Dear colleague,

A configuration-interaction (CI) vector gives you two numbers without any knowledge of the ground state: its energy and the variance of its energy. The eight problems below establish when a straight line through such pairs, continued to zero variance, reaches the ground-state energy, and by how much it misses otherwise. The last two apply the result to an electron gas of 14 electrons at $r_s=1$.

Throughout, $H$ is a Hermitian matrix in a finite orthonormal basis of determinants. Its orthonormal eigenvectors $\Psi_l$ have energies $E_l$ in ascending order, and the ground state $\Psi_0$ is nondegenerate. The excitation energies $\Delta_l=E_l-E_0$, $l\ge1$, therefore lie between a positive $\Delta_1$ and a finite $\Delta_{\max}$. For a normalised trial vector $\Psi$ I write

$$E=\langle\Psi|H|\Psi\rangle,\qquad \delta=E-E_0,\qquad V=\langle\Psi|(H-E)^2|\Psi\rangle .$$

You can compute the energy $E$ and the variance $V$ from $\Psi$ and the single product $H\Psi$. The error $\delta$ is the unknown.

## Problem 1. Size and direction of the error

Write the trial vector as

$$\Psi=\cos\theta\,\Psi_0+\sin\theta\,\chi,\qquad s=\sin^2\theta,$$

with $\chi$ normalised and orthogonal to $\Psi_0$, and $0<s<1$. Express $\delta$ and $V$ through $s$ and the moments $M_k=\langle\chi|(H-E_0)^k|\chi\rangle$.

**Solution.** The phase of $\Psi_0$ can be chosen to make its overlap with $\Psi$ real and positive, so this form is no restriction. The number $s$ is the size of the error and the vector $\chi$ is its direction.

The operator $H-E_0$ annihilates $\Psi_0$. For $k\ge1$ the ground-state term and both cross terms therefore vanish:

$$\langle\Psi|(H-E_0)^k|\Psi\rangle=sM_k .$$

The case $k=1$ is the energy error. A variance is unchanged by a constant shift of $H$, so $V$ is the case $k=2$ minus the square of the case $k=1$:

$$\delta=sM_1,\qquad V=sM_2-s^2M_1^2. \tag{1}$$

Both quantities are of first order in $s$ when the direction is held fixed.

## Problem 2. The energy-variance relation

Eliminate $s$ from (1). Expand $\delta$ in powers of $V$ for $s<1/2$, and find bounds on the leading coefficient.

**Solution.** Define $\kappa=M_1/M_2$, an inverse energy that depends on the direction $\chi$ and not on $s$. Since $sM_2=\delta/\kappa$, equation (1) becomes

$$V=\frac{\delta}{\kappa}-\delta^2,\qquad\text{or}\qquad \delta=\kappa\,(V+\delta^2). \tag{2}$$

At fixed $\kappa$ this is a parabola with its vertex at $\kappa\delta=1/2$, so one variance belongs to two energies. To choose between them, use the Cauchy–Schwarz inequality $M_1^2\le M_2$. It gives

$$\kappa\delta=s\,\frac{M_1^2}{M_2}\le s .$$

For $s<1/2$ the state thus lies on the lower branch:

$$\delta=\frac{1-\sqrt{1-4\kappa^2V}}{2\kappa}=\kappa V+\kappa^3V^2+O(V^3). \tag{3}$$

The first term is the linear energy-variance relation, $E-E_0=(M_1/M_2)\,V+O(V^2)$. You need a condition on $s$: if $\chi=\Psi_1$ and $s\to1$, the variance also goes to zero, but the energy goes to $E_1$.

For the bounds, let $p_l=|\langle\Psi_l|\chi\rangle|^2$. Then

$$\frac1\kappa=\frac{\sum_{l\ge1}(p_l\Delta_l)\,\Delta_l}{\sum_{l\ge1}p_l\Delta_l} \tag{4}$$

is a mean of the excitation energies with the non-negative weights $p_l\Delta_l$. Hence

$$\frac1{\Delta_{\max}}\le\kappa\le\frac1{\Delta_1}. \tag{5}$$

For any sequence with $s\to0$, the points $(V,E)$ approach $(0,E_0)$ within a wedge whose limiting slopes are given by (5). They approach it along a definite slope if and only if $\kappa$ converges, because (2) gives

$$\rho\equiv\frac{\delta}{V}=\frac{\kappa}{1-\kappa\delta} \tag{6}$$

and $\kappa\delta\le s\to0$.

## Problem 3. The error of a zero-variance extrapolation

You have two trial vectors, $A$ and $B$, both with $s<1/2$ and with $V_A>V_B>0$. Draw the straight line through their points $(V,E)$ and find its intercept $E_{\rm x}$ at $V=0$. What is the error of $E_{\rm x}$ in general, and what is it when both vectors have the same $\kappa$?

**Solution.** The intercept is

$$E_{\rm x}=\frac{V_AE_B-V_BE_A}{V_A-V_B}. \tag{7}$$

Insert $E_A=E_0+\rho_AV_A$ and $E_B=E_0+\rho_BV_B$. The terms in $E_0$ add up to $E_0$, which leaves

$$E_{\rm x}-E_0=\frac{V_AV_B\,(\rho_B-\rho_A)}{V_A-V_B}.$$

Divide by $\delta_B=\rho_BV_B$, the error you would have had without extrapolating:

$$Q\equiv\frac{E_{\rm x}-E_0}{\delta_B}=\frac{1-\rho_A/\rho_B}{1-V_B/V_A}. \tag{8}$$

The extrapolation improves on $E_B$ when $|Q|<1$. In words, the relative change of $\rho$ in the numerator must be smaller in magnitude than the relative drop of the variance in the denominator. The sign of $Q$ is that of $\rho_B-\rho_A$, so $E_{\rm x}$ is not a variational bound.

For equal $\kappa$, equation (2) gives

$$V_A\delta_B-V_B\delta_A=-\delta_A\delta_B(\delta_A-\delta_B),$$

$$V_A-V_B=(\delta_A-\delta_B)\left(\frac1\kappa-\delta_A-\delta_B\right).$$

The quotient of these two expressions is the error of the intercept:

$$E_{\rm x}-E_0=-\frac{\kappa\,\delta_A\delta_B}{1-\kappa(\delta_A+\delta_B)}. \tag{9}$$

The denominator is positive because each $\kappa\delta$ is below $1/2$. With a fixed $\kappa$ the intercept therefore lies below $E_0$, and its error is of second order, with leading term $-\kappa^3V_AV_B$. For small $s$, a fixed relative difference between $\kappa_A$ and $\kappa_B$ leaves instead an error at least of the order of $\delta_B$, because $\rho\approx\kappa$ by (6) and the denominator of (8) lies between 0 and 1.

## Problem 4. A straight line with the wrong intercept

Let a trial vector have weight $s_1$ on $\Psi_1$, weight $s_2$ on $\Psi_2$ and the rest on $\Psi_0$, with $\Delta_2>\Delta_1$. Suppose your sequence reduces $s_1$ and leaves $s_2$ unchanged. What does the plot of $E$ against $V$ show?

**Solution.** The first two moments of $H-E_0$ are

$$\delta=s_1\Delta_1+s_2\Delta_2,\qquad V+\delta^2=s_1\Delta_1^2+s_2\Delta_2^2 .$$

Eliminating $s_1$ gives

$$\delta=\frac{V+\delta^2}{\Delta_1}-s_2\,\frac{\Delta_2(\Delta_2-\Delta_1)}{\Delta_1}. \tag{10}$$

The term $\delta^2$ is of second order in the weights. To first order, the points lie on a straight line of slope $1/\Delta_1$, and the intercept misses $E_0$ by the last term of (10), which is itself of first order in $s_2$. Meanwhile $\kappa$ changes along the sequence and reaches $1/\Delta_2$ at $s_1=0$.

Straightness of the plotted points therefore does not establish the intercept. You need to know how your method changes the direction of the error, and the next two problems examine this for two methods.

## Problem 5. A direct CI iteration

A direct CI method works with products $H\Psi$ formed from the integrals, without storing $H$. Consider the iteration

$$\Psi^{(m+1)}\propto(\Lambda-H)\,\Psi^{(m)}, \tag{11}$$

with a constant $\Lambda$ above the highest eigenvalue of $H$ and a starting vector with $0<s<1$. Show that $\kappa$ converges, and that $Q\to0$ when successive iterates are used in (7).

**Solution.** Each step multiplies the amplitude of $\Psi_l$, relative to that of $\Psi_0$, by

$$f_l=\frac{\Lambda-E_l}{\Lambda-E_0}.$$

These factors lie between 0 and 1 for $l\ge1$, so $s\to0$. They also decrease with increasing $\Delta_l$.

The weights in (4) are multiplied by $f_l^2$ at each step, apart from a common factor. If an overbar denotes the average with the old weights, the new value of $1/\kappa$ is $\overline{\Delta f^2}/\overline{f^2}$. The covariance of $\Delta$ with a decreasing function of $\Delta$ is not positive, so this value cannot exceed $\overline{\Delta}$. Thus $\kappa$ is non-decreasing along the iteration.

Let $\Delta_*$ be the lowest excitation energy present in the starting vector, and $f_*$ its factor. The weights of all higher levels decay geometrically relative to the weight of this one. Consequently

$$\kappa\to\frac1{\Delta_*},\qquad \frac{V_{m+1}}{V_m}\to f_*^2<1 .$$

By (6) the numerator of (8) tends to zero, while the denominator tends to $1-f_*^2>0$. Hence $Q\to0$: the error of the intercept vanishes faster than the error of the iterates themselves.

## Problem 6. A selected CI sequence

In selected CI you keep a subset $S$ of the determinants and take for $\Psi$ the lowest eigenvector of $H$ within that subset. Express $V$ through the omitted determinants, and find what determines $\kappa$.

**Solution.** The eigenvalue equation within $S$ says that the residual $r=(H-E)\Psi$ has no component in $S$. Since $V=\langle r|r\rangle$, and $\Psi$ has no component outside $S$,

$$V=\sum_{\alpha\notin S}|\langle\alpha|H|\Psi\rangle|^2 . \tag{12}$$

To interpret $\kappa$, introduce

$$u=(H-E_0)\Psi=r+\delta\,\Psi=\sin\theta\,(H-E_0)\chi .$$

This vector is orthogonal to $\Psi_0$, and on the space of such vectors $H-E_0$ has an inverse. The last form of $u$ gives $\langle u|u\rangle=sM_2$ and $\langle u|(H-E_0)^{-1}|u\rangle=sM_1$, so

$$\kappa=\frac{\langle u|(H-E_0)^{-1}|u\rangle}{\langle u|u\rangle}. \tag{13}$$

The two parts $r$ and $\delta\,\Psi$ are orthogonal. By (2), the residual carries the fraction $V/(V+\delta^2)=1-\kappa\delta\ge1-s$ of the squared norm of $u$.

For small $s$, then, $\kappa$ is the mean inverse excitation energy of a vector concentrated on the omitted determinants. Enlarging $S$ removes the residual's components on the added determinants and, through the change in $\Psi$, can alter the others. The selection keeps $\kappa$ fixed if the new $u$ has the same mean inverse excitation energy as the old one, and the definition of the method does not impose this.

## Problem 7. A CI matrix for the electron gas

Put $N=$ 14 electrons in a periodic cube with a neutralising background, at $r_s=$ 1. Use Hartree atomic units, with lengths in bohr and energies in hartree ($E_{\rm h}$). Label the plane waves by integer vectors $\mathbf n$, with wave vector $2\pi\mathbf n/L$. The Hartree–Fock determinant $\Phi$ has both spins in the seven orbitals with $n^2\le1$.

As an assumed model space, take $\Phi$ and all determinants obtained by moving one pair $(\mathbf i\uparrow,-\mathbf i\downarrow)$ with $i^2\le1$ to a pair $(\mathbf a\uparrow,-\mathbf a\downarrow)$ with $a^2=2$ or 3. Construct $H$ in this space and reduce it by cubic symmetry.

**Solution.** The side of the cube is $L=(4\pi N/3)^{1/3}r_s$, or 3.89 bohr. An orbital has kinetic energy $Tn^2$, with $T=2\pi^2/L^2$. The Coulomb matrix element for a transfer $\mathbf q$ is

$$\frac{4\pi}{L^3(2\pi q/L)^2}=g\,w(\mathbf q),\qquad g=\frac1{\pi L},\qquad w(\mathbf q)=\frac1{q^2}.$$

The background removes the term with zero transfer, so I set $w(\mathbf 0)=0$. The two energy scales are $T=$ 1.308 $E_{\rm h}$ and $g=$ 0.0819 $E_{\rm h}$. All energies below are measured from that of $\Phi$, so any constant in the Hamiltonian drops out.

There are $12+8=20$ empty orbitals and seven occupied ones, which gives 141 determinants including $\Phi$. A determinant whose pairs occupy a set of vectors has kinetic and exchange energy

$$2T\sum_{\mathbf n}n^2-g\sum_{\mathbf n,\mathbf n'}w(\mathbf n-\mathbf n'),$$

with the sums running over that set. Subtracting the value for $\Phi$ gives the diagonal element for the move $\mathbf i\to\mathbf a$:

$$D=2(\varepsilon_{\mathbf a}-\varepsilon_{\mathbf i})+2g\,w(\mathbf a-\mathbf i),\qquad \varepsilon_{\mathbf n}=Tn^2-g\sum_{j^2\le1}w(\mathbf n-\mathbf j).$$

The last term of $D$ removes the exchange with the vacated pair, which $\varepsilon_{\mathbf a}$ includes.

Pair creation operators commute, so no permutation signs arise between these determinants. Two determinants that differ by moving one pair from $\mathbf n$ to $\mathbf n'$ are coupled by $g\,w(\mathbf n-\mathbf n')$, with no exchange term because the two spins are opposite. Determinants that differ by two pairs differ in four spin orbitals and are not coupled.

Under the symmetry operations of the cube, the excited determinants fall into seven classes $\mu$, labelled by $i^2$, $a^2$ and $q^2=(\mathbf a-\mathbf i)^2$. Let $|\mu\rangle$ be the normalised sum of the $N_\mu$ members of a class, and let $|0\rangle=\Phi$. Then

$$H_{00}=0,\qquad H_{0\mu}=\frac{g\sqrt{N_\mu}}{q_\mu^2},\qquad H_{\mu\nu}=D_\mu\delta_{\mu\nu}+g\sqrt{\frac{N_\mu}{N_\nu}}\,R_{\mu\nu}.$$

Here $\delta_{\mu\nu}$ is the Kronecker symbol, and $R_{\mu\nu}$ is the sum of $w$ over all single-pair moves from one member of class $\mu$ into class $\nu$. For example, start from $\mathbf i=(1,0,0)$ and $\mathbf a=(1,1,0)$ in class 1. You stay in that class by changing $\mathbf a$ to $(1,-1,0)$ or $(1,0,\pm1)$, or by changing $\mathbf i$ to $(0,1,0)$. Thus $R_{11}=\tfrac14+\tfrac12+\tfrac12+\tfrac12=\tfrac74$.

The classes are numbered in decreasing order of $H_{0\mu}^2/D_\mu$, which will be the selection rule.

| $\mu$ | $i^2$ | $a^2$ | $q^2$ | $N_\mu$ | $H_{0\mu}$ ($E_{\rm h}$) | $D_\mu$ ($E_{\rm h}$) |
|---|---|---|---|---|---|---|
| 1 | 1 | 2 | 1 | 24 | 0.401 | 2.73 |
| 2 | 1 | 3 | 2 | 24 | 0.201 | 5.46 |
| 3 | 1 | 2 | 3 | 24 | 0.134 | 2.62 |
| 4 | 0 | 2 | 2 | 12 | 0.142 | 5.71 |
| 5 | 1 | 2 | 5 | 24 | 0.0803 | 2.60 |
| 6 | 1 | 3 | 6 | 24 | 0.0669 | 5.41 |
| 7 | 0 | 3 | 3 | 8 | 0.0772 | 8.50 |

It remains to show that the ground state lies in this eight-dimensional space. Each excited determinant couples to $19+6=25$ other excited determinants, each time by at most $g$. By Gershgorin's theorem, the block of excited determinants has no eigenvalue below $\min D_\mu-25g=$ 0.548 $E_{\rm h}$, which is positive. By Cauchy's interlacing theorem the whole matrix then has at most one negative eigenvalue, and it has one because $\Phi$ has zero energy and nonzero couplings.

The ground state is therefore nondegenerate and overlaps $\Phi$, so it shares the cubic invariance of $\Phi$. Since $H$ maps the invariant vectors among themselves, their energies and variances can all be computed with the $8\times8$ matrix.

## Problem 8. Extrapolating the electron-gas energy

Diagonalise the $8\times8$ matrix to obtain $E_0$. Then test the extrapolation (7) on three sequences that start from $\Phi$: (a) one with a fixed error direction, (b) the direct iteration (11), and (c) selected CI, adding one class at a time.

**Solution.** The lowest eigenvalue is $E_0=$ -0.068525 $E_{\rm h}$, the correlation energy of the model space. Within the invariant space, $\Delta_1=$ 2.57 $E_{\rm h}$ and $\Delta_{\max}=$ 8.72 $E_{\rm h}$. By (5), $\kappa$ lies between 0.115 and 0.389 $E_{\rm h}^{-1}$. Since $M_1\ge\Delta_1$, we have $s\le\delta/\Delta_1$, which is at most 0.0266 for the vectors below. The premise $s<1/2$ is met.

**(a) Fixed direction.** The decomposition of $\Phi$ gives $s=$ 0.0197, $M_1=$ 3.49 $E_{\rm h}$ and $M_2=$ 13.3 $E_{\rm h}^2$. Hence $\kappa=$ 0.2626 $E_{\rm h}^{-1}$ and $V=$ 0.2563 $E_{\rm h}^2$. The linear term of (3) is 0.06729 $E_{\rm h}$ and the quadratic term is 0.00119 $E_{\rm h}$, to be compared with the full error $\delta=$ 0.06852 $E_{\rm h}$.

Now keep $\chi$ and halve $s$. The new vector has $\delta=$ 0.0343 $E_{\rm h}$, and the line through the two points misses $E_0$ by −6.34 × 10⁻⁴ $E_{\rm h}$, in agreement with (9). This construction uses $\Psi_0$. The next two produce their vectors and intercepts without it, and $E_0$ serves to evaluate $\delta$, $\kappa=\delta/(V+\delta^2)$ and $Q$ afterwards.

**(b) Direct iteration.** Take an assumed $\Lambda=$ 10 $E_{\rm h}$, above the highest eigenvalue, 8.65 $E_{\rm h}$. Each intercept uses its own row and the preceding one.

| $m$ | $V$ ($E_{\rm h}^2$) | $\delta$ ($E_{\rm h}$) | $\kappa$ ($E_{\rm h}^{-1}$) | $E_{\rm x}-E_0$ ($E_{\rm h}$) | $Q$ |
|---|---|---|---|---|---|
| 0 | 0.256 | 0.0685 | 0.263 | – | – |
| 1 | 0.0930 | 0.0280 | 0.299 | 0.00495 | 0.18 |
| 2 | 0.0403 | 0.0127 | 0.315 | 0.00108 | 0.084 |
| 3 | 0.0187 | 0.00603 | 0.323 | 2.37 × 10⁻⁴ | 0.039 |
| 4 | 0.00888 | 0.00290 | 0.326 | 5.54 × 10⁻⁵ | 0.019 |
| 5 | 0.00428 | 0.00141 | 0.328 | 1.59 × 10⁻⁵ | 0.011 |
| 6 | 0.00208 | 6.85 × 10⁻⁴ | 0.330 | 5.93 × 10⁻⁶ | 0.0087 |

The coefficient $\kappa$ rises at every step, as Problem 5 requires. In the last step the numerator of (8) is 0.0045 and the denominator is 0.52. The extrapolation reduces the error by a factor of 120.

**(c) Selected CI.** At step $m$ the subset $S$ holds $\Phi$ and classes 1 to $m$.

| $m$ | $V$ ($E_{\rm h}^2$) | $\delta$ ($E_{\rm h}$) | $\kappa$ ($E_{\rm h}^{-1}$) | $E_{\rm x}-E_0$ ($E_{\rm h}$) | $Q$ |
|---|---|---|---|---|---|
| 0 | 0.256 | 0.0685 | 0.263 | – | – |
| 1 | 0.0699 | 0.0135 | 0.192 | −0.00720 | −0.53 |
| 2 | 0.0384 | 0.00821 | 0.214 | 0.00183 | 0.22 |
| 3 | 0.0254 | 0.00432 | 0.170 | −0.00334 | −0.77 |
| 4 | 0.00975 | 0.00190 | 0.194 | 3.89 × 10⁻⁴ | 0.21 |
| 5 | 0.00661 | 8.87 × 10⁻⁴ | 0.134 | −0.00124 | −1.4 |
| 6 | 0.00424 | 4.91 × 10⁻⁴ | 0.116 | −2.19 × 10⁻⁴ | −0.45 |

Energy and variance both fall at every step, but $\kappa$ moves in both directions. It falls at steps 1, 3 and 5, which remove the three classes of lowest $D_\mu$ from the residual in (13). It rises at steps 2 and 4, which remove higher classes, and falls again at step 6, which leaves the highest class alone in the residual. The intercepts lie on both sides of $E_0$. At step 5 the numerator of (8) is −0.45 and the denominator is 0.32, so $|Q|>1$ and the extrapolation makes the energy worse.

The ratio $\rho=\delta/V$ is plotted below against $V$ for the three sequences, which start from $\Phi$ at the right and move to the left; by (8), two points at the same height give the exact intercept. With a fixed direction $\rho$ stays close to $\kappa=$ 0.2626 $E_{\rm h}^{-1}$, and in the direct iteration with $\Lambda=$ 10 $E_{\rm h}$ it levels off, reaching 0.330 $E_{\rm h}^{-1}$ at step 6. In selected CI it moves up and down and has not settled by the last step.

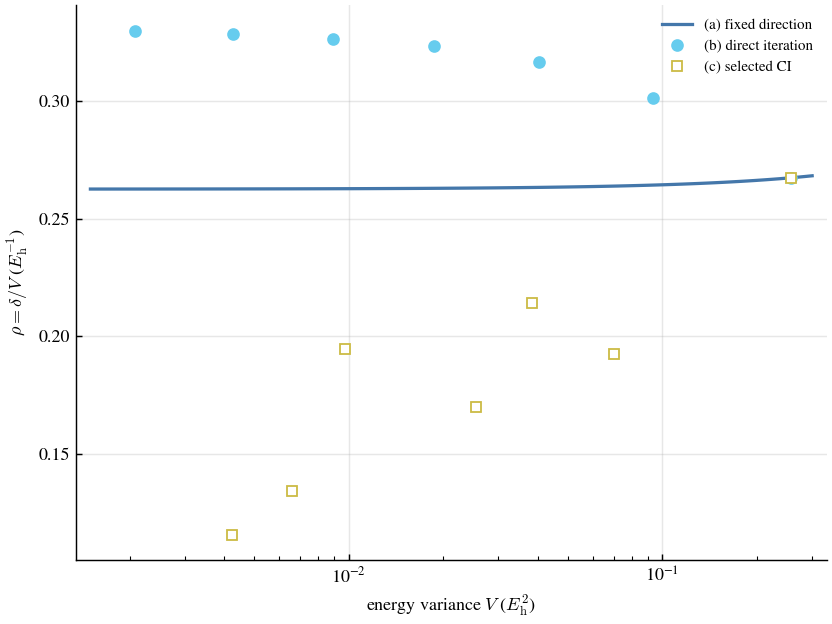

Compare step 6 of the direct iteration with step 5 of the selection. Their energy errors, 6.85 × 10⁻⁴ and 8.87 × 10⁻⁴ $E_{\rm h}$, are within a factor of two of each other. In the direct step $M_1/M_2$ rises by 0.47 percent, and you obtain the intercept -0.068519 $E_{\rm h}$. In the selected step $M_1/M_2$ falls by 31 percent, and you obtain -0.069761 $E_{\rm h}$. The ground-state energy that both are meant to reach, for this model of the 14-electron gas, is -0.068525 $E_{\rm h}$.